\section*{Bulk charge and the two-thirds channel loading of a floating gate}

\subsection*{Statement}

The floating gate of a p-channel transistor is coupled to the control gate by a capacitance $C_{PP}$ and to source, drain and well by parasitic capacitances of sum $C_p$. It faces a channel of width $W$ and length $L$ across an oxide of capacitance $C_{ox}=c_{ox}WL$. At fixed stored charge and fixed source, drain and well voltages, the incremental coupling ratio is
\begin{equation}
\kappa=\frac{\partial V_{FG}}{\partial V_{CG}}=\frac{C_{PP}}{C_{PP}+C_p+C_G},\qquad C_G=\frac{\partial Q_G}{\partial V_{FG}},
\label{eq:kappa}
\end{equation}
where $V_{FG}$ and $V_{CG}$ are the floating-gate and control-gate voltages and $Q_G$ is the charge on the channel side of the floating gate. In the long-channel square-law model with constant bulk charge, the channel loading $C_G$ is $C_{ox}$ at zero drain bias in strong inversion and $\frac23C_{ox}$ in saturation.

Constant bulk charge means that the depletion charge under the channel has its source value at every point. When this assumption is dropped, the loading at zero drain bias stays $C_{ox}$, while in saturation
\begin{equation}
\frac{C_G}{C_{ox}}=\frac23+\frac{\delta}{3n}-\frac{5\delta}{36n^3}\,\frac{V}{\phi}+O\!\left(\frac{V^2}{\phi^2}\right),\qquad n=1+\delta .
\label{eq:main}
\end{equation}
Here $V$ is the gate overdrive, $\phi$ the magnitude of the band bending at the source, and $\delta$ the ratio of depletion to oxide capacitance at the source. The first correction, $\Delta C=\delta C_{ox}/(3n)$, is an upper bound on the whole change of the loading. It lowers the coupling from $\kappa_0=C_{PP}/C_0$ to $\kappa_1$, where
\begin{equation}
\frac{\kappa_1}{\kappa_0}=1-\frac{\Delta C}{C_0+\Delta C},\qquad C_0=C_{PP}+C_p+\tfrac23C_{ox}.
\label{eq:shift}
\end{equation}

\subsection*{Premises}

The floating gate is an equipotential conductor, $C_{PP}$ and $C_p$ are constant, the oxide is free of charge, and signals are quasi-static. The n-well has a uniform donor density $N_D$, is tied to the source and is treated in the depletion approximation. The holes form a sheet and drift with constant mobility $\mu$ in the gradual-channel approximation.

The variable $v(x)$ is the drop of the channel potential below the source voltage $V_S$ at distance $x$ from the source. In strong inversion the band bending is taken as pinned at the magnitude $\phi+v$. In saturation the channel ends where the hole charge vanishes, and the pinched-off region is assigned zero length.

\subsection*{Where the assumption enters}

The stored charge is the sum of $Q_G$ and the charges on $C_{PP}$ and $C_p$. Holding it fixed gives $C_{PP}(dV_{FG}-dV_{CG})+C_p\,dV_{FG}+dQ_G=0$, which is \eqref{eq:kappa}.

With $q$ the elementary charge and $\varepsilon_s$ the permittivity of the well, the depletion charge per area is
\begin{equation}
\sigma_B=\sqrt{2q\varepsilon_sN_D(\phi+v)}=2\delta c_{ox}\phi\sqrt{1+v/\phi},\qquad
\delta=\frac{1}{c_{ox}}\sqrt{\frac{q\varepsilon_sN_D}{2\phi}} .
\label{eq:delta}
\end{equation}
For a flat-band voltage $V_{FB}$, the oxide voltage is $V_{FG}-V_S-V_{FB}+\phi+v$. Define the threshold $V_T=V_{FB}-(1+2\delta)\phi$ and the overdrive $V=V_S-V_{FG}+V_T$, which is positive for a conducting channel. The gate charge per area is then
\begin{equation}
\sigma_G=-c_{ox}(V+2\delta\phi-v).
\label{eq:gate}
\end{equation}
Neutrality leaves the hole charge $\sigma_h=-\sigma_G-\sigma_B$, or
\begin{equation}
\sigma_h=c_{ox}[V-h(v)],\qquad h(v)=v+2\delta\phi\left(\sqrt{1+v/\phi}-1\right).
\label{eq:holes}
\end{equation}
The assumption enters here: constant bulk charge replaces $h(v)$ by $v$. It leaves \eqref{eq:gate} unchanged and acts on the gate charge through the profile $v(x)$.

Let $\bar v$ be the average of $v$ over the channel length. Integrating \eqref{eq:gate} over the gate area and using $dV=-dV_{FG}$ gives
\begin{equation}
C_G=C_{ox}\left(1-\frac{d\bar v}{dV}\right).
\label{eq:load}
\end{equation}
At zero drain bias $v=0$ throughout, so $C_G=C_{ox}$ with or without the assumption.

In saturation $v$ runs from zero to the pinch-off value $s$, fixed by $h(s)=V$. The current $I=\mu W\sigma_h\,dv/dx$ is independent of $x$, so $dx$ is proportional to $(V-h)\,dv$. Hence $I=\mu c_{ox}(W/L)A$ and $\bar v=B/A$, with
\begin{equation}
A=\int_0^s(V-h)\,dv,\qquad B=\int_0^s v\,(V-h)\,dv .
\label{eq:AB}
\end{equation}
For $h=v$ these are $A=V^2/2$, the square law, and $B=V^3/6$. Thus $\bar v=V/3$ and $C_G=\frac23C_{ox}$.

\subsection*{The first correction}

To first order in $v/\phi$, \eqref{eq:holes} gives $h=nv$. Then $s=V/n$, $A=V^2/(2n)$ and $B=V^3/(6n^2)$, so that $\bar v=V/(3n)$ and
\begin{equation}
C_G=C_{ox}\left(1-\frac{1}{3n}\right)=\tfrac23C_{ox}+\frac{\delta}{3n}C_{ox}.
\label{eq:first}
\end{equation}
Insertion in \eqref{eq:kappa} gives \eqref{eq:shift}.

The two terms belong to different charges. The total hole charge is $C_{ox}(V-n\bar v)=\frac23C_{ox}V$, as before. The total depletion charge is $C_{ox}(2\delta\phi+\delta\bar v)$, and its derivative with respect to $V$ is $\Delta C$. A larger overdrive raises the mean reverse bias between channel and well and so uncovers more donors.

\subsection*{The remainder}

The integrands in \eqref{eq:AB} vanish at $v=s$, so $dA/dV=s$ and $dB/dV=s^2/2$. For the full function $h$, \eqref{eq:load} therefore becomes
\begin{equation}
\frac{C_G}{C_{ox}}=1-\frac{s}{A}\left(\frac s2-\frac BA\right).
\label{eq:full}
\end{equation}
Integration by parts gives $A=\int_0^s vh'\,dv$ and $B=\frac12\int_0^s v^2h'\,dv$, with $h'=1+\delta/\sqrt{1+v/\phi}$. In terms of $r=\sqrt{1+s/\phi}-1$, the pinch-off condition reads $V/\phi=r^2+2nr$, and
\begin{equation}
\begin{aligned}
r&=\sqrt{n^2+V/\phi}-n, & A&=\frac{s^2}{2}+2\delta\phi^2r^2\left(1+\frac r3\right),\\
s&=\phi\,r(2+r), & B&=\frac{s^3}{6}+\delta\phi^3r^3\left(\frac43+r+\frac{r^2}{5}\right).
\end{aligned}
\label{eq:closed}
\end{equation}

For the next term of the expansion, keep $h=nv-av^2$ with $a=\delta/(4\phi)$. Then $A=ns^2/2-2as^3/3$ and $B=ns^3/6-as^4/4$. To first order in $a$, the term subtracted in \eqref{eq:full} is $1/(3n)+5as/(9n^2)$. Putting $s=V/n$ in its second part proves \eqref{eq:main}.

For the bound, note that $B/A$ is half the mean of $v$ under the weight $vh'$. For constant $h'$ that mean is $2s/3$. Since $h'$ decreases, weight moves towards small $v$, and $B/A\le s/3$. Also $h'\le n$ gives $A\le ns^2/2$. The term subtracted in \eqref{eq:full} is thus at least $1/(3n)$, and $C_G\le\frac23C_{ox}+\Delta C$ at every overdrive.

\subsection*{Size in a p-channel amplifier transistor}

The model transistor has the following assumed parameters: an oxide of thickness 8 nm and relative permittivity 4; a well of relative permittivity 12 with $N_D=3 \times 10^{17}$ cm$^{-3}$ and $\phi=0.9$ V; $W=10$ $\mu$m and $L=2$ $\mu$m; $C_{PP}=100$ fF and $C_p=10$ fF. All values below are results of this model.

The parameters give $C_{ox}=88.5$ fF and $\delta=0.380$. The coupling is 0.504 at zero drain bias, and $\kappa_0=0.592$ in saturation with constant bulk charge. The first correction adds $\Delta C=8.13$ fF, raising $C_G/C_{ox}$ from $2/3$ to 0.759. The coupling falls to $\kappa_1=0.564$, a reduction of 4.6\%.

The table compares the three written terms of \eqref{eq:main} with the closed form \eqref{eq:full}, \eqref{eq:closed}, from which its last two columns are calculated.

\begin{center}
\begin{tabular}{ccccc}
\hline
$V$ (V) & $C_G/C_{ox}$, series & $C_G/C_{ox}$, closed form & $\kappa$ & $1-\kappa/\kappa_0$ (\%)\\
\hline
0.25 & 0.753 & 0.753 & 0.566 & 4.3\\
0.5 & 0.747 & 0.749 & 0.567 & 4.1\\
1.0 & 0.736 & 0.742 & 0.569 & 3.8\\
\hline
\end{tabular}
\end{center}

At $V=0.5$ V the whole change of the loading is 90\% of $\Delta C$. The bulk charge also changes the transconductance $g_m=dI/dV=\mu c_{ox}(W/L)s$, which at this overdrive is multiplied by $s/V=0.742$. The transconductance seen from the control gate, $\kappa g_m$, is multiplied by 0.711, so the change of the coupling is the smaller of the two effects.

Compared with the closed form, the three-term series of \eqref{eq:main} falls too quickly at large overdrive, as the plot of $C_G/C_{ox}$ against $V$ shows for fixed $\delta=0.380$ and $\phi=0.9$ V. Both start from the upper bound $\frac23+\delta/(3n)=0.759$ and stay close together while $V$ is small compared with $\phi$. Over the whole range shown, the closed form lies nearer to this bound than to the value $2/3$ for constant bulk charge.

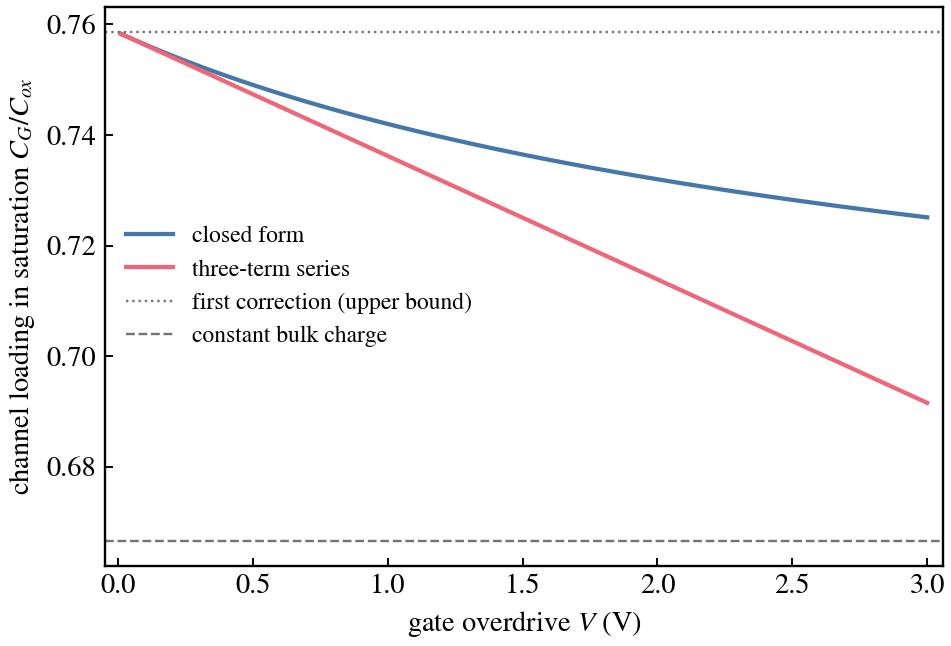

In a common-source stage, let the drain drive a load of incremental resistance $R_L$, and let $C_d$ be the part of $C_p$ that connects to the drain. In saturation neither $I$ nor $Q_G$ depends on the drain voltage $V_D$. Hence $dV_D=-G\,dV_{FG}$ with $G=g_mR_L$, and charge conservation reads $(C_{PP}+C_p+C_G)\,dV_{FG}=C_{PP}\,dV_{CG}+C_d\,dV_D$. The voltage gain is
\begin{equation}
\frac{dV_D}{dV_{CG}}=-\frac{G\,C_{PP}}{C_{PP}+C_p+C_G+G\,C_d}.
\label{eq:gain}
\end{equation}
Take the assumed values $C_d=5$ fF and $G=10$, with $G$ held equal in both cases to isolate the loading. The first correction then lowers the magnitude of the gain from 4.57 to 4.40. The fractional loss, $\Delta C/(C_0+\Delta C+GC_d)$, is 3.6\%, less than that of the coupling because the feedback adds $GC_d$ to the denominator. As $G\to\infty$ the gain tends to $-C_{PP}/C_d$, which is independent of the channel loading.